# Overlay and crosstalk in a split metal layer: a wrong attempt and its repair

The attempt in Section 2 is **wrong**. It concludes that crosstalk from a single neighbour is second order in overlay. The mended derivation shows that the total sidewall capacitance changes at second order, while each separate coupling and its crosstalk change at first order.

## 1. Model and conventions

- Parallel wires of one layer are split alternately between two litho-etch passes, A and B.
- Trench tone: each pass defines trenches that are filled with metal. Overlay translates the B wires and leaves all wire widths unchanged.
- The victim is a B wire. Its neighbours L (left) and R (right) are A wires. At zero overlay both gaps equal $g$.
- Overlay $d$ counts positive toward R, so the right gap is $g-d$ and the left gap is $g+d$. Write $x=d/g$, with $|x|<1$.
- Each wire is an equipotential with vertical sidewalls of height $h$. Each gap is a parallel-plate capacitor of uniform permittivity $\varepsilon$, without fringing fields.
- Capacitances and charges are per unit length. The nominal coupling is $c_0=\varepsilon h/g$.
- The victim has a capacitance $c_g=\gamma c_0$ to ground, with $\gamma>0$ independent of $d$.
- The victim floats. Ideal sources set the neighbour potentials $V_R$ and $V_L$.

With couplings $c_R$ and $c_L$, the victim at potential $V$ carries the charge

$$q=c_R(V-V_R)+c_L(V-V_L)+c_gV .$$

A floating wire keeps its charge, so steps on the neighbours move it by

$$\Delta V=k_R\,\Delta V_R+k_L\,\Delta V_L,\qquad k_{R,L}=\frac{c_{R,L}}{c_\Sigma+c_g},\tag{1}$$

where $c_\Sigma=c_R+c_L$ is the total sidewall capacitance. The coefficients $k_R$ and $k_L$ define the crosstalk from a single neighbour. At zero overlay both equal $k_0=1/(2+\gamma)$.

## 2. The attempt (wrong)

**Line 1.** Add the two plate capacitors:

$$c_\Sigma=\frac{\varepsilon h}{g-d}+\frac{\varepsilon h}{g+d}=\frac{2c_0}{1-x^2}.\tag{2}$$

**Line 2.** "Reversing $d$ gives the mirror image of the same structure. The coupling to a neighbour is therefore even in $d$, and each neighbour takes half of the total":

$$c_R=c_L=\frac{c_\Sigma}{2}=\frac{c_0}{1-x^2}\qquad\text{(wrong)}.$$

**Line 3.** Insert this in (1). Both neighbours receive the same coefficient,

$$k_w=\frac{1}{2+\gamma(1-x^2)}=\frac{k_0}{1-bx^2},\qquad b=\frac{\gamma}{2+\gamma}.\tag{3}$$

**Line 4.** Expand in $x$:

$$\frac{k_w}{k_0}=1+bx^2+O(x^4).$$

**Wrong answer:** "Crosstalk from a single neighbour is second order in overlay, like the total capacitance."

## 3. The symptom

**Close one gap.** Let $x\to1$. The plate capacitance across the right gap grows without bound. That across the left gap tends to $c_0/2$, and $c_g$ stays fixed. By (1) the victim must then follow R completely:

$$k_R\to1,\qquad k_L\to0 .$$

Equation (3) instead gives $k_w\to1/2$ for both neighbours. In the attempt, a wire at distance $2g$ pulls on the victim as strongly as a wire about to touch it.

**Drive the neighbours oppositely.** Take $\Delta V_R=U$ and $\Delta V_L=-U$. The attempt predicts $\Delta V=0$ at every overlay. Unequal gaps have unequal plate capacitances, however, so (1) requires a nonzero $\Delta V$ with the sign of the nearer neighbour's step. The attempt thus fails for every $d\neq0$, however small.

## 4. The faulty line

Line 2 is at fault. The mirror reverses $d$ **and exchanges the two neighbours**. The symmetry it supplies is

$$c_R(x)=c_L(-x).$$

This makes the sum $c_\Sigma$ even in $x$. It does not imply $c_R(x)=c_R(-x)$. Split each coupling into its even and odd parts, with the upper sign for R:

$$c_{R,L}=\frac{c_0}{1\mp x}=\frac{c_0}{1-x^2}\pm\frac{c_0\,x}{1-x^2}.\tag{4}$$

The odd parts cancel in the sum, so Line 1 stands. Line 2 drops them from the separate couplings, where nothing cancels them. Lines 3 and 4 inherit the loss.

## 5. The mended derivation

**Capacitances.** Keep the two gaps apart. From (4) and (2),

$$\frac{c_{R,L}}{c_0}=1\pm x+x^2+O(x^3),\qquad \frac{c_\Sigma}{2c_0}=\frac{1}{1-d^2/g^2}=1+x^2+O(x^4).$$

Each coupling changes at first order, and the total rises at second order.

**Crosstalk.** The denominator in (1) is even in $x$:

$$c_\Sigma+c_g=c_0\,\frac{2+\gamma(1-x^2)}{1-x^2}.$$

The numerators are $c_{R,L}=c_0(1\pm x)/(1-x^2)$. Division gives

$$\boxed{k_{R,L}=\frac{1\pm x}{2+\gamma(1-x^2)}=(1\pm x)\,k_w}\tag{5}$$

and hence

$$\frac{k_{R,L}}{k_0}=1\pm x+bx^2+O(x^3).$$

Crosstalk from a single neighbour is **first order** in overlay. Its relative slope at $x=0$ is $\pm1$, whatever the ground capacitance. The result holds for equipotential wires, parallel-plate gaps, a floating victim, fixed $c_g$ and $|d|<g$.

**Both symptoms disappear.** As $x\to1$, (5) gives $k_R\to1$ and $k_L\to0$. For general steps, (1) and (5) give

$$\Delta V=k_w\left[(\Delta V_R+\Delta V_L)+x\,(\Delta V_R-\Delta V_L)\right].\tag{6}$$

- Opposite steps $\pm U$ leave $\Delta V=2xk_wU$, which is first order and follows the nearer neighbour.
- Equal steps $U$ give $\Delta V=2k_wU$, which changes at second order. The attempt gives the same value, so a check with equal steps cannot expose the slip.

The quantity $k_w$ is the mean $(k_R+k_L)/2$. The larger of the two coefficients is $(1+|x|)\,k_w$. It is even in $d$ but has a kink at $d=0$, so overlay of either sign raises it at first order.

**Error of the attempt.** Take $x>0$, so that R is the nearer neighbour. Then

$$\frac{k_R-k_w}{k_R}=\frac{x}{1+x},\qquad \frac{k_R-k_0}{k_w-k_0}=1+\frac{1}{bx}.\tag{7}$$

The first ratio is the fraction of the crosstalk that the attempt misses. The second is the factor by which it understates the overlay penalty, and this factor diverges as $x\to0$.

## 6. Size of the error

Take ruthenium wires, treated as equipotentials, with gaps $g$ = 14 nm and overlay $d$ = 2 nm. Then $x$ = 0.143.

The following results depend on $x$ alone:

- The near coupling rises by 16.7%.
- The far coupling falls by 12.5%.
- The total sidewall capacitance rises by 2.08%. The attempt assigns this rise to each coupling.
- The attempt misses 12.5% of the crosstalk from the near neighbour.

For absolute values, assume a height $h$ = 28 nm, a relative permittivity of 3, a ground capacitance $c_g$ = 40 pF/m and a step $U$ = 0.7 V. The values below belong to this model, for which $\gamma$ = 0.753 and $b$ = 0.274.

| Quantity | Zero overlay | Wrong attempt | Mended |
|---|---|---|---|
| $c_R$ (pF/m) | 53.1 | 54.2 | 62.0 |
| $c_L$ (pF/m) | 53.1 | 54.2 | 46.5 |
| $c_\Sigma$ (pF/m) | 106.3 | 108.5 | 108.5 |
| $\Delta V$, R steps (mV) | 254.3 | 255.7 | 292.2 |
| $\Delta V$, L steps (mV) | 254.3 | 255.7 | 219.2 |
| $\Delta V$, equal steps (mV) | 508.5 | 511.4 | 511.4 |
| $\Delta V$, opposite steps (mV) | 0 | 0 | 73.1 |

Crosstalk from the near neighbour rises by 14.9%, against 0.561% in the attempt. By (7), the penalty is understated by a factor of 26.6.

**Overlay budget.** Allow the larger crosstalk coefficient a fractional rise $\eta$ above $k_0$. Since $k_R$ increases with $x$ on $0\le x<1$, the limit follows from $(1+x)/(1-bx^2)=1+\eta$, that is,

$$b(1+\eta)\,x^2+x-\eta=0 .$$

Its positive root, and the limit that the attempt draws from $k_w/k_0=1+\eta$, are

$$x_{\max}=\frac{2\eta}{1+\sqrt{1+4b\eta(1+\eta)}},\qquad x_{\max}^{\text{wrong}}=\sqrt{\frac{\eta}{b(1+\eta)}} .$$

Both lie below 1 when $\eta/(1+\eta)<b$. An assumed allowance of $\eta$ = 10% meets this condition and permits an overlay of 1.36 nm, whereas the attempt permits 8.07 nm. The overlay of 2 nm passes the wrong budget and fails the correct one.

The coefficients $k_R$ and $k_L$ split linearly as soon as the overlay departs from zero, while their mean $k_w$, which the attempt assigns to both neighbours, starts flat. The curves show each coefficient divided by $k_0$ against $d$, at fixed $g$ = 14 nm and $\gamma$ = 0.753. The near neighbour crosses the allowance $1+\eta$ already at 1.36 nm, whereas the attempt's curve reaches it only at 8.07 nm.

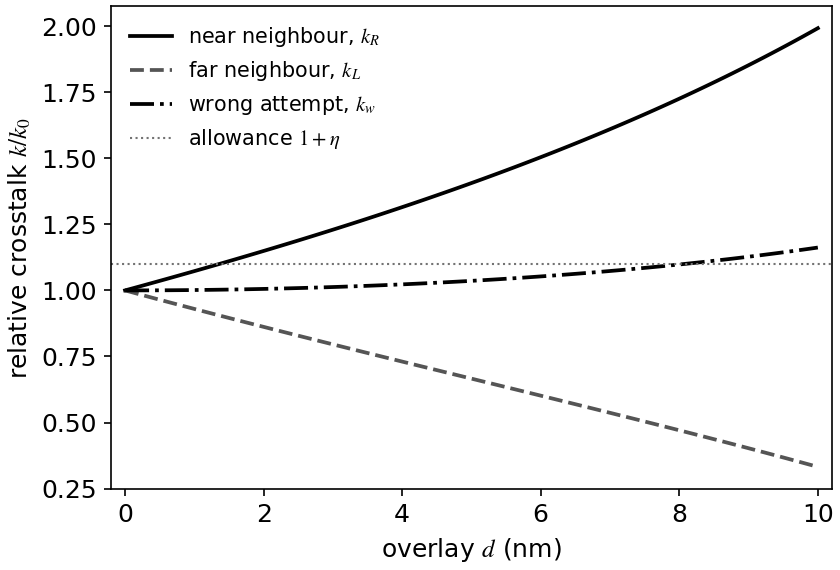

